# A peak width and a loss frequency

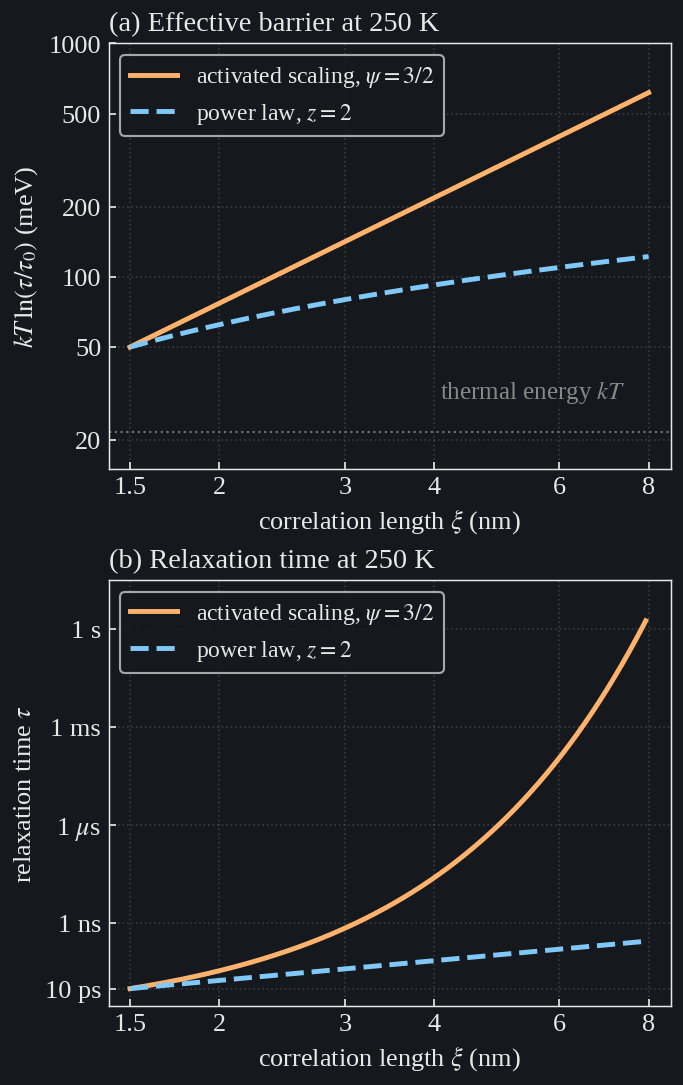

In a relaxor ferroelectric, polar regions have a typical size, the correlation length $\xi$, and a time to reorient, $\tau$. Diffuse X-ray scattering gives the first: the peak width is proportional to $1/\xi$. Dielectric spectroscopy gives the second: the loss peaks at a frequency $f$, with $\tau = 1/(2\pi f)$.

The figure draws two model laws linking them at 250 K. In the power law, $\tau\propto\xi^2$. In activated scaling, expected when frozen random fields control the dynamics, the energy barrier $B$ grows as $\xi^{3/2}$ and $\tau=\tau_0e^{B/kT}$, with $\tau_0=1$ ps. The exponent 3/2 rests on a scaling assumption, and the starting barrier is a chosen value, not one fitted to a material.

## Exercise

Two samples of a composition series are studied at 250 K. The loss peak lies at 160 kHz in sample A and at 160 Hz in sample B. Assume that only $\xi$ differs between them.

1. By what factor is the scattering peak of B narrower than that of A, under each law?
2. The peak width of B is known to 3%. Under activated scaling, how closely does it predict $\tau$?
3. Turn this round: if $\tau$ of B is known to 10%, how finely does it fix $\xi$, under each law?

## Solution

**1. The narrowing.** The two frequencies correspond to $\tau=1$ µs and 1 ms. In panel (b), follow these two grid lines to the solid orange curve and drop down to the length axis. The first crossing lies about halfway between the 4 and 6 nm ticks, the second about a quarter of the way from 6 to 8. The axis is logarithmic, so these positions mean

$$\xi_A\approx4\left(\tfrac64\right)^{1/2}\approx4.9\ \text{nm},\qquad \xi_B\approx6\left(\tfrac86\right)^{1/4}\approx6.4\ \text{nm}.$$

The peak narrows by a factor of only about 1.3.

There is a check that needs no reading. The times lie 6 and 9 decades above $\tau_0$, so the barriers stand in the ratio $9/6$ and the lengths in the ratio $(9/6)^{2/3}=1.31$. The starting barrier has cancelled, so this prediction survives a different choice of its value.

For the power law, a thousandfold time needs a length ratio of $\sqrt{1000}\approx32$. The dashed line also shows how far away such lengths are: compare its right-hand end with the 1 µs grid line. Continuing from 10 ps at 1.5 nm, sample A alone would need

$$\xi_A=1.5\ \text{nm}\times\sqrt{10^5}\approx470\ \text{nm}.$$

Two scattering widths therefore separate the laws clearly, even if neither is measured very well.

**2. From length to time.** Go up to panel (a) at $\xi_B$. The orange line gives a barrier of about 450 meV, while the dotted line marks $kT=21.5$ meV. A small fractional change in $\xi$ changes $B$ by $3/2$ times that fraction, so

$$\frac{d\ln\tau}{d\ln\xi}=\frac32\,\frac{B}{kT}\approx\frac32\times\frac{450}{21.5}\approx31 .$$

This is the local slope of the orange curve in panel (b), obtained from a height in panel (a). An uncertainty of 3% in $\xi$ becomes $31\times0.03=0.93$ in $\ln\tau$, a factor of $e^{0.93}\approx2.5$ either way. A good scattering measurement predicts the relaxation time only roughly.

**3. From time to length.** The same slope now works in our favour. An uncertainty of 10% in $\tau$ fixes $\xi$ to about $10\%/31\approx0.3\%$; under the power law, with slope 2, it would be 5%.

So, once the activated law has been calibrated by scattering, the dielectric loss peak becomes the finer ruler for small changes in size. It must be used at a steady temperature: at fixed barrier, warming sample B by 1 K changes $\ln\tau$ by about $-(450/21.5)/250\approx-0.08$. That 8% drop in $\tau$ would pass for a shrinkage of the polar regions by nearly 0.3%.